# Film stress from the two curvatures of an isotropic plate

## Conventions and premises

I consider a plate of thickness $h_s$, the substrate, with a film of thickness $h_f$ on one face. The axes $x$ and $y$ lie in the mid-plane of the substrate, and $z$ points from the substrate towards the film. The substrate occupies $-h_s/2\le z\le h_s/2$ and the film $h_s/2\le z\le h_s/2+h_f$. Greek indices run over $x,y$, Latin indices run over $x,y,z$, and repeated indices are summed. Tensile stress is positive, and shear strains are tensor components.

I measure the displacements $u_x$, $u_y$ and $u_z=w$ from a reference state in which the substrate is flat and free of stress and the film is attached to it, with whatever stress it then has. The curvature tensor of the mid-plane is

$$k_{\alpha\beta}=\partial_\alpha\partial_\beta w ,$$

and I write $k_x=k_{xx}$ and $k_y=k_{yy}$. With this sign, a positive curvature makes the film side concave.

By the film stress I mean the in-plane stress of the bent equilibrium state, averaged over the film thickness:

$$s_{\alpha\beta}=\frac1{h_f}\int_{h_s/2}^{h_s/2+h_f}\sigma_{\alpha\beta}\,dz . \tag{1}$$

This tensor is symmetric, so it has two perpendicular principal axes. I lay $x$ and $y$ along them, which gives $s_{xy}=0$ and the principal stresses $s_x=s_{xx}$ and $s_y=s_{yy}$.

My premises are these.

- **P1.** The substrate is homogeneous, isotropic and linearly elastic, with Young's modulus $E_s>0$ and Poisson's ratio $-1<\nu_s<1/2$.
- **P2.** Strains and rotations are small. I use the linear strain $\varepsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$ and impose equilibrium on the undeformed shape.
- **P3.** The film is bonded to the substrate, so displacement and traction are continuous at the interface. No body force, surface load or clamp acts on the plate.
- **P4.** Both layers are uniform along the plate, and the plate is much wider than it is thick. I describe its interior, where I take stress and strain to be independent of $x$ and $y$. Following Saint-Venant's principle, I impose the free-edge condition on the resultants: the force and the moment per unit length of edge vanish.
- **P5.** The film is thin. I work to leading order in $t=h_f/h_s$, with the stress in the film bounded as $t\to0$.

## Step 1: both layers are in plane stress

Without body forces, equilibrium reads $\partial_j\sigma_{ij}=0$. By P4 the derivatives with respect to $x$ and $y$ vanish, which leaves

$$\frac{d\sigma_{xz}}{dz}=\frac{d\sigma_{yz}}{dz}=\frac{d\sigma_{zz}}{dz}=0 .$$

These three components are therefore constant in each layer. They form the traction on a plane of constant $z$, which is zero on the two free faces and continuous at the interface. Hence

$$\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0 \tag{2}$$

in the substrate and in the film.

## Step 2: the in-plane strain is linear in z

Differentiating the definition of strain in P2 gives the identity

$$\partial_z\varepsilon_{\alpha\beta}=\partial_\alpha\varepsilon_{\beta z}+\partial_\beta\varepsilon_{\alpha z}-\partial_\alpha\partial_\beta w .$$

The first two terms on the right vanish by P4, so

$$\frac{d\varepsilon_{\alpha\beta}}{dz}=-\partial_\alpha\partial_\beta w . \tag{3}$$

The left side does not depend on $x$ or $y$, so neither does the right side. The right side does not depend on $z$ either, because $\partial_z\partial_\alpha\partial_\beta w=\partial_\alpha\partial_\beta\varepsilon_{zz}=0$. Thus $\partial_\alpha\partial_\beta w$ is a constant in each layer. Since $w$ is continuous along the whole interface, the two constants agree, and both equal $k_{\alpha\beta}$.

The continuity of $u_x$ and $u_y$ makes $\varepsilon_{\alpha\beta}$ continuous at the interface as well. Integrating (3) then gives one linear law for both layers,

$$\varepsilon_{\alpha\beta}(z)=e_{\alpha\beta}-z\,k_{\alpha\beta}, \tag{4}$$

where $e_{\alpha\beta}$ is the strain of the substrate's mid-plane. I abbreviate $e_x=e_{xx}$ and $e_y=e_{yy}$.

Any constants $e_{\alpha\beta}$ and $k_{\alpha\beta}$ are compatible with a displacement field, since differentiation of

$$u_\alpha=(e_{\alpha\beta}-z\,k_{\alpha\beta})\,x_\beta+2\int_0^z\varepsilon_{\alpha z}\,dz',\qquad w=\tfrac12k_{\alpha\beta}\,x_\alpha x_\beta+\int_0^z\varepsilon_{zz}\,dz'$$

returns (4) together with the transverse strains. Up to a rigid motion, the mid-plane therefore takes the shape $w=\tfrac12k_{\alpha\beta}x_\alpha x_\beta$. Six constants remain to be found, three in $e_{\alpha\beta}$ and three in $k_{\alpha\beta}$.

## Step 3: force and moment carried by the substrate

With (2), Hooke's law for the isotropic substrate is

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu_s\sigma_{yy}}{E_s},\qquad \varepsilon_{yy}=\frac{\sigma_{yy}-\nu_s\sigma_{xx}}{E_s},\qquad \varepsilon_{xy}=\frac{1+\nu_s}{E_s}\,\sigma_{xy}.$$

Adding $\nu_s$ times the second equation to the first eliminates $\sigma_{yy}$ and gives $\varepsilon_{xx}+\nu_s\varepsilon_{yy}=(1-\nu_s^2)\sigma_{xx}/E_s$. I insert (4) and obtain

$$\sigma_{xx}=\frac{E_s}{1-\nu_s^2}\Big[(e_x+\nu_se_y)-z\,(k_x+\nu_sk_y)\Big],\qquad \sigma_{xy}=\frac{E_s}{1+\nu_s}\,(e_{xy}-z\,k_{xy}). \tag{5}$$

Here and below, the equation for the $yy$ component follows by interchanging $x$ and $y$.

I define the force and the moment per unit length as $N_{\alpha\beta}=\int\sigma_{\alpha\beta}\,dz$ and $M_{\alpha\beta}=\int z\,\sigma_{\alpha\beta}\,dz$, with the moment taken about $z=0$. Across the substrate the integrals of $1$, $z$ and $z^2$ are $h_s$, $0$ and $h_s^3/12$. The force thus picks out the constant part of (5), and the moment picks out the part linear in $z$:

$$N^s_{xx}=\frac{E_sh_s}{1-\nu_s^2}\,(e_x+\nu_se_y),\qquad N^s_{xy}=\frac{E_sh_s}{1+\nu_s}\,e_{xy}, \tag{6}$$

$$M^s_{xx}=-D\,(k_x+\nu_sk_y),\qquad M^s_{xy}=-D\,(1-\nu_s)\,k_{xy}. \tag{7}$$

The constant in (7) is the flexural rigidity,

$$D=\frac{E_sh_s^3}{12(1-\nu_s^2)} .$$

## Step 4: force and moment carried by the film

By the definition (1), the film carries the force $N^f_{\alpha\beta}=s_{\alpha\beta}h_f$. For its moment I write $z=h_s/2+\zeta$, where $\zeta$ is the height above the interface:

$$M^f_{\alpha\beta}=\frac{h_sh_f}{2}\,s_{\alpha\beta}+r_{\alpha\beta},\qquad r_{\alpha\beta}=\int_0^{h_f}\zeta\,\sigma_{\alpha\beta}\,d\zeta . \tag{8}$$

Let $\sigma_{\max}$ bound the magnitude of the stress components in the film. Then $|r_{\alpha\beta}|\le\sigma_{\max}h_f^2/2$, and dropping $r_{\alpha\beta}$ from (8) is equivalent to changing $s_{\alpha\beta}$ by at most $t\,\sigma_{\max}$. By P5 I drop it. At leading order the film is a sheet of force $s_{\alpha\beta}h_f$ per unit length, acting with the lever arm $h_s/2$.

## Step 5: balance and result

On an edge with outward normal $n_\beta$, P4 requires $N_{\alpha\beta}n_\beta=0$ and $M_{\alpha\beta}n_\beta=0$ for the totals of substrate and film. These totals are the same everywhere in the plate, and the normal takes at least two independent directions around the edge. A constant tensor that annihilates two independent vectors of the plane is zero, so

$$N^s_{\alpha\beta}+N^f_{\alpha\beta}=0,\qquad M^s_{\alpha\beta}+M^f_{\alpha\beta}=0 . \tag{9}$$

These are six equations for the six constants.

Because $s_{xy}=0$, the two shear equations give $e_{xy}=0$ and $k_{xy}=0$. The principal axes of curvature therefore coincide with those of the film stress, and $k_x$ and $k_y$ are the principal curvatures.

The $xx$ components of (9) are

$$\frac{E_sh_s}{1-\nu_s^2}\,(e_x+\nu_se_y)=-s_xh_f,\qquad D\,(k_x+\nu_sk_y)=\frac{h_sh_f}{2}\,s_x . \tag{10}$$

The moment equation does not contain the mid-plane strain, so I can solve it for $s_x$ directly. Multiplying it by $2/(h_sh_f)$, inserting $D$, and doing the same for the $yy$ component, I reach the two-curvature formula:

$$\boxed{\;s_x=\frac{E_sh_s^2\,(k_x+\nu_sk_y)}{6h_f\,(1-\nu_s^2)},\qquad s_y=\frac{E_sh_s^2\,(k_y+\nu_sk_x)}{6h_f\,(1-\nu_s^2)}\;} \tag{11}$$

Its range of validity is P1 to P5. I have used no constitutive law for the film, so (11) holds whatever the film's elastic symmetry and whatever the origin of its stress.

## Consequences

**Curvatures from stresses.** Subtracting $\nu_s$ times the second formula of (11) from the first removes $k_y$ and cancels the factor $1-\nu_s^2$:

$$k_x=\frac{6h_f}{E_sh_s^2}\,(s_x-\nu_ss_y),\qquad k_y=\frac{6h_f}{E_sh_s^2}\,(s_y-\nu_ss_x). \tag{12}$$

A uniaxial film stress, $s_y=0$, gives $k_y=-\nu_sk_x$, which is a saddle for positive $\nu_s$. A cylindrical shape, $k_y=0$, requires the transverse stress $s_y=\nu_ss_x$.

**State of the substrate.** The same subtraction applied to the force equations in (10) gives $e_x=-h_f(s_x-\nu_ss_y)/(E_sh_s)$. Comparison with (12) shows that $e_x=-k_xh_s/6$, and likewise $e_y=-k_yh_s/6$. Equations (4) and (5) become

$$\varepsilon_{xx}=-k_x\Big(z+\frac{h_s}{6}\Big),\qquad \sigma_{xx}=-\frac{h_f}{h_s}\,s_x\Big(1+\frac{6z}{h_s}\Big). \tag{13}$$

Both in-plane strains vanish on the plane $z=-h_s/6$, two thirds of the substrate thickness below the film, for any ratio of $s_x$ to $s_y$. The substrate stress along $x$ is $-4ts_x$ at the interface and $+2ts_x$ at the back face.

**Mean and anisotropic parts.** For each pair of diagonal components I define the half sum and the half difference, as in $s_\pm=(s_x\pm s_y)/2$ and $k_\pm=(k_x\pm k_y)/2$. Adding the two formulas of (11) produces a factor $1+\nu_s$ in the numerator, and subtracting them produces $1-\nu_s$. Each cancels against $1-\nu_s^2$:

$$s_\pm=\frac{C_s^\pm h_s^2}{6h_f}\,k_\pm,\qquad C_s^\pm=\frac{E_s}{1\mp\nu_s}. \tag{14}$$

The mean stress bends the plate into a spherical shape against the biaxial modulus $C_s^+$. The anisotropic part bends it into a saddle against $C_s^-$, which is twice the shear modulus. For $s_x=s_y=s$ the saddle is absent, $k_x=k_y=k$, and (14) reduces to Stoney's formula, $s=E_sh_s^2k/[6h_f(1-\nu_s)]$.

**Stoney's formula applied to an anisotropic film.** If I insert the single curvature $k_x$ into Stoney's formula, then by (12) I get the apparent stress

$$s_x^{\rm St}=\frac{s_x-\nu_ss_y}{1-\nu_s}=s_x+\frac{\nu_s}{1-\nu_s}\,(s_x-s_y). \tag{15}$$

The corresponding error in $s_y^{\rm St}$ is equal and opposite. The two apparent stresses therefore have the correct mean, while their difference is the true difference multiplied by $(1+\nu_s)/(1-\nu_s)$.

**Arbitrary axes.** Writing $k_x+\nu_sk_y=(1-\nu_s)k_x+\nu_s(k_x+k_y)$ puts (11) into the form

$$s_{\alpha\beta}=\frac{E_sh_s^2}{6h_f(1-\nu_s^2)}\Big[(1-\nu_s)\,k_{\alpha\beta}+\nu_s\,k_{\gamma\gamma}\,\delta_{\alpha\beta}\Big]. \tag{16}$$

Both sides are tensors that agree in the principal axes, so (16) holds in any Cartesian axes in the plane.

## The terms of higher order in the film thickness

To find what P5 omits, I keep P1 to P4 and replace P5 by a definite film. I take it to be homogeneous, isotropic and linearly elastic, with constants $E_f$ and $\nu_f$. In the flat reference state it carries a uniform mismatch stress with principal values $s_x^0$ and $s_y^0$ along $x$ and $y$. The mismatch stress differs from the stress (1) because the film shares the stretching and bending of the substrate.

For an isotropic layer in plane stress, the half sum and the half difference of stress each depend on the like combination of strain, with the modulus $E/(1\mp\nu)$. The problem thus splits into two scalar problems of the same form, and I suppress the label $\pm$ while I solve them. With $C_f^\pm=E_f/(1\mp\nu_f)$ and the modulus ratio $m=C_f/C_s$, the stresses are

$$\sigma=C_s\,(e-zk)\ \ \text{in the substrate},\qquad \sigma=s^0+mC_s\,(e-zk)\ \ \text{in the film}.$$

The $xy$ component obeys the same equations as the half difference with zero mismatch stress, so it vanishes.

The centre of the film lies at $z_f=h_s(1+t)/2$. The film stress is linear in $z$, so its average is its value there:

$$s=s^0+mC_s\,(e-z_fk). \tag{17}$$

In the film I can now write $\sigma=s-mC_sk\,(z-z_f)$, whose moment about $z=0$ is $sh_fz_f-mC_skh_f^3/12$. The balance equations (9) become

$$C_se=-ts,\qquad s\,h_fz_f=\frac{C_sh_s^3}{12}\,(1+mt^3)\,k . \tag{18}$$

I denote by $\hat s=C_sh_sk/(6t)$ the stress that the thin-film formula (14) returns for the curvature $k$. Since $h_fz_f=h_s^2t(1+t)/2$, the second equation of (18) gives

$$\frac{\hat s}{s}=\frac{1+t}{1+mt^3}. \tag{19}$$

Next I solve (17) for $s^0$ and eliminate $e$ with the first equation of (18), which gives $s^0=(1+mt)\,s+mC_sz_fk$. The last term equals $3mt(1+t)\,\hat s$. Substituting $s$ from (19), I find

$$\frac{\hat s}{s^0}=\frac{1+t}{\Delta}, \tag{20}$$

where

$$\Delta=(1+mt)(1+mt^3)+3mt(1+t)^2=1+4mt+6mt^2+4mt^3+m^2t^4 .$$

At fixed $m$ the expansions for small $t$ are

$$\frac{\hat s}{s}=1+t+O(t^3),\qquad \frac{\hat s}{s^0}=1+(1-4m)\,t+O(t^2).$$

Both ratios tend to one as $t\to0$, which recovers (11). For this film, (11) gives the stress of the bent state with a relative error $t$ at first order. To read its result as the mismatch stress, I need $4m_\pm t\ll1$ as well as $t\ll1$.

## A magnetostrictive film

I now give the mismatch stress a source. I take the isotropic film of the last section to be magnetised uniformly to saturation along a unit vector $\mathbf a$ in its plane. As the model of isotropic magnetostriction I assign it the stress-free strain

$$\varepsilon^*_{ij}=\tfrac32\,\lambda\,\big(a_ia_j-\tfrac13\delta_{ij}\big). \tag{21}$$

The saturation magnetostriction $\lambda$ is thus the stress-free strain along the magnetisation, and the strain across it is $-\lambda/2$. I also allow an equal biaxial growth stress $\sigma_g$, defined as the mismatch stress for $\lambda=0$. I take $\sigma_g$, $E_f$ and $\nu_f$ to be independent of $\mathbf a$. In keeping with P3, I assume that the magnetising field exerts no force or torque on the plate.

For $\mathbf a$ along $x$, equation (21) gives $\varepsilon^*_{xx}=\lambda$, $\varepsilon^*_{yy}=-\lambda/2$ and $\varepsilon^*_{xy}=0$. The half sum is $\varepsilon^*_+=\lambda/4$ and the half difference is $\varepsilon^*_-=3\lambda/4$. The component $\varepsilon^*_{zz}$ produces no stress, because by (2) the film is free to change its thickness.

In the reference state the substrate holds the in-plane dimensions of the film fixed, so magnetostriction adds the elastic strain $-\varepsilon^*_\pm$. Multiplying by $C_f^\pm$ gives

$$s^0_+=\sigma_g-\frac{E_f\,\lambda}{4(1-\nu_f)},\qquad s^0_-=-\frac{3E_f\,\lambda}{4(1+\nu_f)} . \tag{22}$$

For positive $\lambda$ the film is less tensile along the magnetisation than across it.

In the thin-film limit I equate $s^0_-$ with $s_-$ in (14) and use $k_x-k_y=2k_-$:

$$k_x-k_y=-9\lambda\,\frac{1+\nu_s}{1+\nu_f}\,\frac{E_fh_f}{E_sh_s^2}. \tag{23}$$

The growth stress is absent from (23), so the difference of the curvatures determines $\lambda$. Their sum then determines $\sigma_g$ through (14) and the first equation of (22). By (20), the value of $\lambda$ at finite film thickness is the value from (23) multiplied by $\Delta_-/(1+t)$, where $\Delta_-$ is $\Delta$ evaluated with $m_-$.

Turning the magnetisation from $x$ to $y$ leaves $\varepsilon^*_+$ unchanged and reverses $\varepsilon^*_-$. The two curvatures therefore exchange their values, and their sum stays fixed.

## Numerical illustration: a model iron-cobalt film on glass

I take a model system with assumed round parameters, so the results below are those of the model. The glass plate is a disc with assumed thickness $h_s$ = 0.2 mm, radius $R$ = 10 mm, modulus $E_s$ = 70 GPa and Poisson's ratio $\nu_s$ = 0.25. The iron-cobalt film has assumed thickness $h_f$ = 100 nm, modulus $E_f$ = 200 GPa and Poisson's ratio $\nu_f$ = 0.3.

With the film saturated along $x$, I take as made-up readings the principal curvatures $k_x$ = 0.003 m⁻¹ and $k_y$ = 0.007 m⁻¹. They lift the rim above the centre by $k_xR^2/2$ = 150 nm on the $x$ axis and by $k_yR^2/2$ = 350 nm on the $y$ axis.

The prefactor in (11) is $E_sh_s^2/[6h_f(1-\nu_s^2)]$ = 4.98 GPa m. The table gives the stresses from (11), the apparent stresses from (15), and the substrate stress at the interface from (13).

| Direction | Film stress (MPa) | Apparent Stoney stress (MPa) | Substrate stress at the interface (kPa) |
|---|---|---|---|
| $x$, along the magnetisation | 23.6 | 18.7 | −47.3 |
| $y$, across the magnetisation | 38.6 | 43.6 | −77.2 |

Both film stresses are tensile, and the smaller one lies along the magnetisation. Stoney's formula applied to each curvature separately puts $s_x$ too low by 21 % and $s_y$ too high by 13 %. It overstates the magnitude of their difference by the factor 1.67.

How far does Stoney's formula stray as the two curvatures move apart? I plot the film stresses from (11) and the apparent stresses from (15) against $k_y$, for the same glass plate and film thickness, with $k_x$ held at 0.003 m⁻¹. All four lines meet at the spherical shape $k_y=k_x$, and on either side of it the errors of the two apparent stresses are equal and opposite and grow in proportion to $k_y-k_x$.

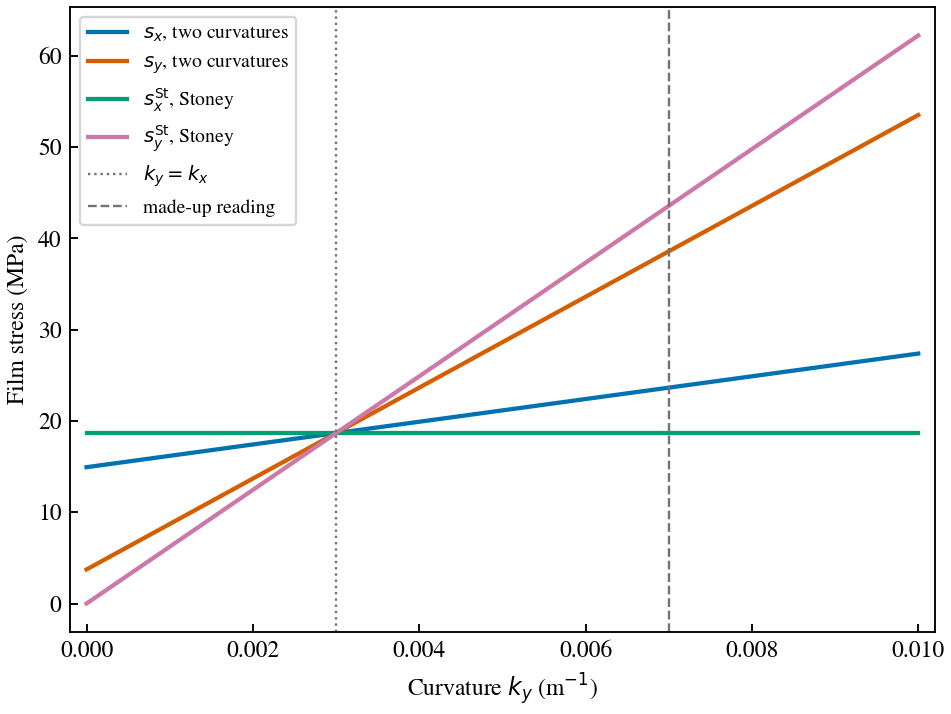

The mean stress is $s_+$ = 31.1 MPa, and the half difference is $s_-$ = −7.47 MPa. Equation (23) gives $\lambda$ = 6.47 × 10⁻⁵, and (22) then gives the growth stress $\sigma_g$ = 35.7 MPa.

To check P2, I compare the quadratic term $\tfrac12(\partial_yw)^2$, which the linear strain omits, with the strain that I kept. The slope is greatest at the rim on the $y$ axis, where this term is $k_y^2R^2/2$. By (13) the retained strain at the interface has the magnitude $2k_yh_s/3$. Their ratio is $3k_yR^2/(4h_s)$ = 0.0026, which is below one percent.

To check P5, I use the thickness ratio $t$ = 5.00 × 10⁻⁴ and the modulus ratios $m_+$ = 3.06 and $m_-$ = 2.75. By (19), the thin-film values of $s_\pm$ exceed the stresses of the bent state in magnitude by 0.050 %. By (20), they fall short of the mismatch stresses in magnitude by 0.56 % for the mean and by 0.50 % for the half difference. With these finite-thickness factors included, the two readings give the model film a growth stress of 35.9 MPa and a saturation magnetostriction of 6.50 × 10⁻⁵.